Dear colleague,

The geminal energy formula that you would apply to two hydrogen molecules assumes that the two electron pairs are strongly orthogonal. I will locate the step that uses this assumption, derive the first correction when it is dropped, and evaluate that correction for a model of two H₂ molecules far apart. The correction is of the same order in the overlap as the exchange term that the formula keeps. In the model it has the opposite sign and is the larger of the two.

## The assumption and Arai's theorem

I use atomic units, with lengths in bohr, and convert the final energies to meV. The nuclei are fixed and all spatial functions are real. The nonrelativistic Hamiltonian of the four electrons is

$$H=\sum_{i=1}^{4}h(i)+\sum_{i<j}\frac1{r_{ij}},$$

where $h$ contains the kinetic energy and the attraction to all nuclei of both molecules. Two-electron integrals are written $(pq|rs)=\int p(1)q(1)\,r_{12}^{-1}\,r(2)s(2)\,d1\,d2$.

Each pair $I=A,B$ is described by a geminal: a singlet spin function times a normalised, symmetric spatial function $g_I(1,2)$. The trial state is the antisymmetrised product of the two geminals. By the spectral theorem for symmetric, square-integrable kernels,

$$g_A(1,2)=\sum_k c^A_k\,a_k(1)a_k(2),\qquad g_B(1,2)=\sum_l c^B_l\,b_l(1)b_l(2).$$

The natural orbitals $a_k$ are orthonormal among themselves, as are the $b_l$, and terms with a zero coefficient are left out. The spin-summed density matrix of a pair is $P^I(1,1')=2\int g_I(1,2)g_I(1',2)\,d2$. In the natural orbitals it is $P^I_{pq}=2(c^I_p)^2\delta_{pq}$, with trace two.

Now integrate the product of the two geminals over one shared electron:

$$T(2,4)=\int g_A(1,2)\,g_B(1,4)\,d1=\sum_{kl}c^A_kc^B_l\,\langle a_k|b_l\rangle\,a_k(2)\,b_l(4).$$

Strong orthogonality is the condition $T=0$. For singlets the sum over the shared spin supplies a factor that is not identically zero, so the condition falls on the spatial functions. The products $a_k(2)b_l(4)$ are orthonormal, and the squared norm of $T$ is therefore

$$\sigma=\int T(2,4)^2\,d2\,d4=\sum_{kl}(c^A_k)^2(c^B_l)^2\,\langle a_k|b_l\rangle^2. \tag{1}$$

No term of this sum is negative. Hence $T=0$ forces every $\langle a_k|b_l\rangle$ to vanish, and the geminals expand in mutually orthogonal orbital subspaces. Conversely, if they expand in two orthogonal subspaces, the integral over electron 1 gives $T=0$. This is Arai's theorem, and $\sigma$ measures how far a given pair of geminals is from satisfying its condition.

## Where the assumption enters

Let me first calculate the energy with $T$ arbitrary. Each geminal is already antisymmetric, so the $4!$ permutations of four electrons reduce to six: the identity, four exchanges of one electron of $A$ with one of $B$, each with a minus sign, and the exchange of the whole pairs, with a plus sign. The four single exchanges give equal matrix elements.

The spin part of the exchange of electrons 1 and 3 is $\tfrac12+2(\mathbf s_1\cdot\mathbf s_3)$. Its expectation value in a product of two singlets is $\tfrac12$, because the mean spin of each electron is zero. Exchanging the whole pairs leaves the spin function unchanged. With $\phi=g_A(1,2)g_B(3,4)$, and with $\mathcal P_{ij}$ exchanging spatial coordinates, the electronic energy is

$$E=\frac{H_0-2H_1+H_2}{N},\qquad N=1-2\sigma+t^2, \tag{2}$$

$$H_0=\langle\phi|H|\phi\rangle,\quad H_1=\langle\phi|H\mathcal P_{13}|\phi\rangle,\quad H_2=\langle\phi|H\mathcal P_{13}\mathcal P_{24}|\phi\rangle.$$

In the norm $N$, which I take to be nonzero, I have used $\langle\phi|\mathcal P_{13}|\phi\rangle=\sigma$ and $\langle\phi|\mathcal P_{13}\mathcal P_{24}|\phi\rangle=t^2$, where $t=\langle g_A|g_B\rangle=\int T(1,1)\,d1$.

The direct term consists of the two pair energies and the Coulomb repulsion of the two densities:

$$H_0=E_A+E_B+\sum_{pqrs}P^A_{pq}P^B_{rs}\,(pq|rs),\qquad E_I=\langle g_I|h(1)+h(2)+r_{12}^{-1}|g_I\rangle.$$

In $H_1$ the operator stands between $g_A(1,2)g_B(3,4)$ and $g_A(3,2)g_B(1,4)$. Electron 1 belongs to $A$ on one side and to $B$ on the other, and so does electron 3. If a term of $H$ does not involve electron 1, the integration over that electron produces $T(2,4)$, and the same holds for electron 3. The ten terms of $H$ thus fall into three groups.

The first group is the single term $r_{13}^{-1}$. It involves both exchanged electrons and produces no factor $T$:

$$Z=\frac14\int\frac{P^A(1,3)\,P^B(3,1)}{r_{13}}\,d1\,d3=\frac14\sum_{pqrs}P^A_{pq}P^B_{rs}\,(ps|rq).$$

The second group has six terms, each involving one exchanged electron. The three that involve electron 1 give

$$X=\int T(2,4)\;g_A(1,2)\left[h(1)+\frac1{r_{12}}+\frac1{r_{14}}\right]g_B(1,4)\,d1\,d2\,d4,$$

and the three that involve electron 3 give the same, since $h$ is Hermitian. The third group has three terms that involve neither exchanged electron:

$$Y=\int T(2,4)\left[h(2)+h(4)+\frac1{r_{24}}\right]T(2,4)\,d2\,d4.$$

Together they make

$$H_1=Z+2X+Y. \tag{3}$$

In $H_2$, a term of $H$ that acts within one pair leaves the overlap $t$ from the other pair. Each of the four repulsions between the pairs leaves two factors $T$ with coinciding arguments. Therefore

$$H_2=2t\,\langle g_A|h(1)+h(2)+r_{12}^{-1}|g_B\rangle+4\int\frac{T(1,1)\,T(3,3)}{r_{13}}\,d1\,d3. \tag{4}$$

This is the point at which the assumption enters. Setting $T=0$ removes $\sigma$, $t$, $X$, $Y$ and $H_2$ together, and (2) becomes $H_0-2Z$:

$$E_{\rm SO}=E_A+E_B+\sum_{pqrs}P^A_{pq}P^B_{rs}\left[(pq|rs)-\tfrac12(ps|rq)\right]. \tag{5}$$

This is the energy of two strongly orthogonal singlet geminals, to which the nuclear repulsion is to be added. The pairs are coupled through their one-particle density matrices alone. The exchange term survives because $r_{13}^{-1}$ stands inside both of the integrations that would otherwise have produced $T$.

## The first correction

To order the terms, count how many electrons occupy an orbital of $A$ on one side of an integral and an orbital of $B$ on the other. Each such electron brings a mixed product $a_kb_l$, which is small when the molecules are far apart. The quantities $Z$, $X$, $Y$ and $\sigma$ each contain two such electrons, while $H_2$ and $t^2$ contain four. The assumption has thus removed three quantities of the same order as the one it has kept.

Subtract $H_0$ from (2) and insert (3). Without any expansion,

$$E=H_0+W+E_{\rm rest},\qquad W=-2Z+\Delta E,$$

where

$$\boxed{\;\Delta E=2\sigma H_0-4X-2Y\;} \tag{6}$$

and

$$E_{\rm rest}=\frac{H_2-t^2H_0+(2\sigma-t^2)\,W}{N}. \tag{7}$$

Here $W$ is the whole second-order energy, and $E_{\rm rest}$ begins at fourth order. Since $H_0-2Z$ is the expression (5), $\Delta E$ is the first correction to that formula when it is evaluated with overlapping geminals.

The term $2\sigma H_0$ comes from the change of the norm. It also makes the result independent of the zero of energy: adding a constant $C$ to $H$ adds $C$ to $H_0$ and $C\sigma$ to $H_1$, which leaves $W=2\sigma H_0-2H_1$ unchanged. The nuclear repulsion therefore does not affect $\Delta E$.

## A model of two hydrogen molecules

Put the four protons at the corners of a rectangle. Both bonds are parallel to $z$, with protons at $z=\pm d/2$; molecule $A$ lies at $x=0$ and molecule $B$ at $x=R$. Each proton carries one normalised Gaussian $\chi\propto e^{-\alpha r^2}$. I assume a bond length $d$ of 1.4 bohr and an exponent $\alpha$ of 0.4 bohr⁻². All the numbers that follow belong to this model.

The two Gaussians of one molecule have the overlap $S=e^{-\alpha d^2/2}$. They form the even and odd orbitals

$$a_k=\frac{\chi_1+k\chi_2}{\sqrt{2(1+kS)}},\qquad k=\pm1,$$

and $b_k$ is $a_k$ translated by $R$ along $x$. Each of these orbitals is one Gaussian in $x$ times a function of $y$ and $z$. It follows that

$$\langle a_k|b_l\rangle=\lambda\,\delta_{kl},\qquad \lambda=e^{-\alpha R^2/2},$$

and that the mixed product $a_kb_l$ equals $\lambda$ times the distribution $a_ka_l$ moved to the midplane $x=R/2$. The order defined above is thus the power of $\lambda$.

Every Coulomb integral now reduces to one of three functions of a displacement $x$, taken at $0$, $R/2$ or $R$:

- $U_k(x)$ is the energy of attraction between $a_k^2$ and a pair of protons displaced by $x$.
- $J_{kl}(x)$ is the repulsion between $a_k^2$ and a copy of $a_l^2$ displaced by $x$.
- $L_{kl}(x)$ is the repulsion between $a_ka_l$ and its own copy displaced by $x$, so that $L_{kk}=J_{kk}$.

The product of two of our Gaussians is their overlap times a unit Gaussian charge of exponent $2\alpha$ at their midpoint. Such a charge has the potential $u(r)=\operatorname{erf}(\sqrt{2\alpha}\,r)/r$, and two of them repel with the energy $v(r)=\operatorname{erf}(\sqrt\alpha\,r)/r$. Write $u_m$ and $v_m$ for the values at $r=\sqrt{x^2+(md/2)^2}$, with the limit taken at $r=0$. Adding the contributions of the two protons and the bond centre gives

$$U_k=-\frac{u_0+u_2+2kS\,u_1}{1+kS},\qquad L_{+-}=\frac{v_0-v_2}{2(1-S^2)},$$

$$J_{kl}=\frac{v_0+v_2+2(k+l)S\,v_1+2klS^2v_0}{2(1+kS)(1+lS)}.$$

The kinetic matrix element between two Gaussians a distance $r$ apart is $\tfrac12(3\alpha-\alpha^2r^2)\,e^{-\alpha r^2/2}$. The orbital $a_k$ therefore has the kinetic energy

$$\tau_k=\frac{3\alpha}{2}-\frac{kS\,\alpha^2d^2}{2(1+kS)}.$$

The one-electron elements are $\langle a_k|h|a_k\rangle=h_k$ and $\langle a_k|h|b_k\rangle=\lambda\tilde h_k$, with

$$h_k=\tau_k+U_k(0)+U_k(R),\qquad \tilde h_k=\tau_k-\tfrac12\alpha^2R^2+2U_k(R/2). \tag{8}$$

Elements of $h$ between an even and an odd orbital vanish by the reflection $z\to-z$.

For each molecule I take the ground-state geminal of the isolated molecule in this basis and hold it fixed at all separations. Its coefficients form the lowest eigenvector of the two-by-two matrix $2[\tau_k+U_k(0)]\delta_{kl}+L_{kl}(0)$. They are $c_+$ = 0.9941 and $c_-$ = −0.108. Because their signs are opposite, the geminal has the valence bond form: it is the symmetrised product of the two nonorthogonal orbitals $\sqrt{c_+}\,a_+\pm\sqrt{-c_-}\,a_-$. I write $n_k=c_k^2$ and $w=n_+^2+n_-^2$, which gives $w$ = 0.9768.

The overlap kernel is now $T(2,4)=\lambda\sum_kn_k\,a_k(2)b_k(4)$, so that

$$\sigma=w\lambda^2,\qquad t=\lambda^2.$$

The two model molecules violate strong orthogonality at every finite separation. Inserting the orbital expansions into the integrals of (2) to (4) gives

$$H_0=4\sum_kn_kh_k+2\sum_{kl}c_kc_lL_{kl}(0)+4\sum_{kl}n_kn_lJ_{kl}(R),$$

$$Z=\lambda^2\kappa,\qquad \kappa=\sum_{kl}n_kn_lL_{kl}(0),$$

$$X=\lambda^2\Big[\sum_kn_k^2\tilde h_k+2\sum_{kl}c_k^3c_lL_{kl}(R/2)\Big],$$

$$Y=\lambda^2\Big[2\sum_kn_k^2h_k+\sum_{kl}n_kn_lL_{kl}(R)\Big],$$

$$H_2=\lambda^4\Big[4\sum_kn_k\tilde h_k+2\sum_{kl}c_kc_lL_{kl}(0)+4\sum_{kl}n_kn_lJ_{kl}(0)\Big].$$

To obtain the interaction energy, add the nuclear repulsion to $E$ and subtract the energies of the two isolated molecules. What remains is $E_{\rm es}+W+E_{\rm rest}$, where

$$E_{\rm es}=4\sum_kn_kU_k(R)+4\sum_{kl}n_kn_lJ_{kl}(R)+\frac2R+\frac{2}{\sqrt{R^2+d^2}}$$

is the electrostatic energy of the two unperturbed charge distributions.

## How large the correction is

The table gives the results at three separations, with all energies in meV.

| $R$ in bohr | 5 | 6 | 7 |
|---|---|---|---|
| $R$ in Å | 2.65 | 3.18 | 3.70 |
| Violation $\sigma$ | 4.43 × 10⁻⁵ | 5.44 × 10⁻⁷ | 3.00 × 10⁻⁹ |
| Electrostatic energy $E_{\rm es}$ | 2.30 | 1.00 | 0.470 |
| Exchange term $-2Z$ | −1.61 | −0.0198 | −1.09 × 10⁻⁴ |
| Correction $\Delta E$ | 7.77 | 0.141 | 0.00109 |
| Their sum $W$ | 6.15 | 0.121 | 9.83 × 10⁻⁴ |
| Remainder $E_{\rm rest}$ | 3.35 × 10⁻⁴ | 7.71 × 10⁻⁸ | 3.32 × 10⁻¹² |
| Ratio $\Delta E/2Z$ | 4.81 | 7.11 | 9.99 |

At all three separations the exchange term of (5) is attractive, the correction is repulsive and larger, and their sum is repulsive. At 5 bohr, formula (5) applied to the overlapping geminals would give you an interaction energy of 0.683 meV, whereas the trial state has 8.45 meV. The remainder (7) is below a thousandth of $\Delta E$ in every column.

Moving the molecules farther apart does not make the correction small compared with the exchange term. In (8), the kinetic contribution $-\tfrac12\alpha^2R^2$ grows with $R$, while all the other integrals stay bounded. It enters (6) through $-4X$, so for $R\to\infty$

$$\Delta E\simeq2w\,\alpha^2R^2\lambda^2,\qquad \frac{\Delta E}{2Z}\simeq\frac{w\,\alpha^2R^2}{\kappa}. \tag{9}$$

The constant $\kappa$ is 0.654 hartree. The leading part of the correction is thus kinetic energy, and its factor $R^2$ comes from the Gaussian form of the model orbitals.

The correction does become small compared with the electrostatic energy. At large $R$ the Gaussian charges act as point charges. Each molecule then carries a net charge $Q=1-\sum_kn_k/(1+kS)$ at each proton and $-2Q$ at the bond centre, which makes a quadrupole moment $\Theta=Qd^2/2$ of 0.367 atomic units. Expanding the Coulomb sum in $1/R$ gives $E_{\rm es}\simeq9\Theta^2/(4R^5)$. Since $\lambda^2=e^{-\alpha R^2}$ falls faster than any power, $\Delta E/E_{\rm es}$ tends to zero. The two are equal at 5.42 bohr, and $\Delta E$ is the smaller in the last two columns of the table.

The plot below shows $\Delta E$, the magnitude $2Z$ of the exchange term and $E_{\rm es}$ against $R$ on a logarithmic energy scale, for $d$ = 1.4 bohr and $\alpha$ = 0.4 bohr⁻². The correction and the exchange term fall steeply together, with the correction always the larger and their ratio slowly growing. The electrostatic energy falls much more slowly and exceeds the correction beyond the marked separation of 5.42 bohr.

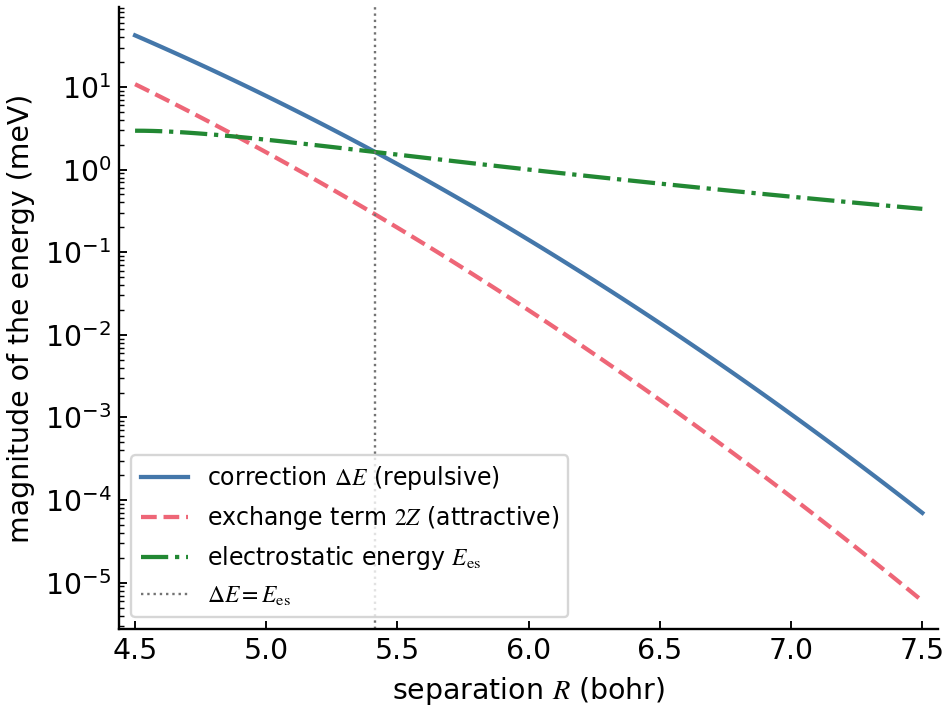

## The densities no longer suffice

The correction also changes the structure of the result. Reverse the sign of $c_-$ in both geminals. The density matrices contain the squares of the coefficients, so they are unchanged, and so is the coupling between the pairs in (5). But $X$ and $\sigma H_0$ contain terms that are odd in $c_-$. Collecting them in (6), with $n_++n_-=1$, gives

$$\Delta E_{\rm odd}=8\lambda^2c_+c_-\left[w\,L_{+-}(0)-L_{+-}(R/2)\right].$$

Two states with the same one-particle density matrices for each pair thus have corrections that differ by $2\Delta E_{\rm odd}$. At 5 bohr, $\Delta E_{\rm odd}$ is −0.0996 meV, or 1.3 percent of $\Delta E$ in magnitude. Once the pairs overlap, you need the relative signs of the geminal coefficients as well as the occupation numbers.

## Enforcing the assumption instead

You can also keep formula (5) and change the orbitals so that its condition holds. Orthogonalise them symmetrically,

$$a_k'=\mu a_k+\nu b_k,\qquad b_k'=\nu a_k+\mu b_k,\qquad \mu\pm\nu=(1\pm\lambda)^{-1/2},$$

and keep the coefficients $c_k$. The four new orbitals are orthonormal. By Arai's theorem the new geminals are strongly orthogonal, and (5) is the expectation value $E'$ of this new trial state.

Let $D_x$ denote the distribution $a_ka_l$ placed at $x$. Through second order in $\lambda$,

$$a_k'a_l'=D_0+\lambda^2\left(\tfrac34D_0+\tfrac14D_R-D_{R/2}\right),\qquad a_k'b_l'=\lambda\left(D_{R/2}-\tfrac12D_0-\tfrac12D_R\right),$$

and $\langle a_k'|h|a_k'\rangle=h_k+\lambda^2(h_k-\tilde h_k)$. The product $b_k'b_l'$ follows from $a_k'a_l'$ by interchanging $D_0$ and $D_R$. Inserting these into (5) gives $E'=H_0+W'$ up to terms of fourth order, with

$$\begin{aligned}\frac{W'}{\lambda^2}={}&4\sum_kn_k(h_k-\tilde h_k)+\sum_{kl}(c_kc_l-n_kn_l)\left[3L_{kl}(0)-4L_{kl}(R/2)+L_{kl}(R)\right]\\&+2\sum_{kl}n_kn_l\left[J_{kl}(0)-4J_{kl}(R/2)+3J_{kl}(R)\right].\end{aligned} \tag{10}$$

The kinetic repulsion reappears in the first sum. It now belongs to $E_A+E_B$, as the cost of deforming each molecule's orbitals.

For $c_-=0$, equations (6) and (10) give $W'=W$. In that case both trial states are single determinants whose doubly occupied orbitals span the same space, so they are the same state. When both coefficients are nonzero, they differ. At large $R$ the leading term of (10) is $2\alpha^2R^2\lambda^2$, which lacks the factor $w$ of (9). Since $1-w=2n_+n_-$,

$$W'-W\simeq4n_+n_-\,\alpha^2R^2\lambda^2,\qquad \frac{W'-W}{W}\to\frac1w-1.$$

This limit is 2.4 percent. At the three separations of the table, $W'$ exceeds $W$ by 2.2, 2.3 and 2.4 percent.

For fixed singlet geminals in this model, you therefore have two different errors to distinguish at 5 bohr. If you insert the overlapping geminals of the isolated molecules into (5), you omit a repulsion of 7.77 meV and obtain the wrong sign for the second-order energy. If you first orthogonalise the orbitals symmetrically and recompute every term of (5), including the pair energies, your result lies 0.14 meV above the energy of the overlapping pairs.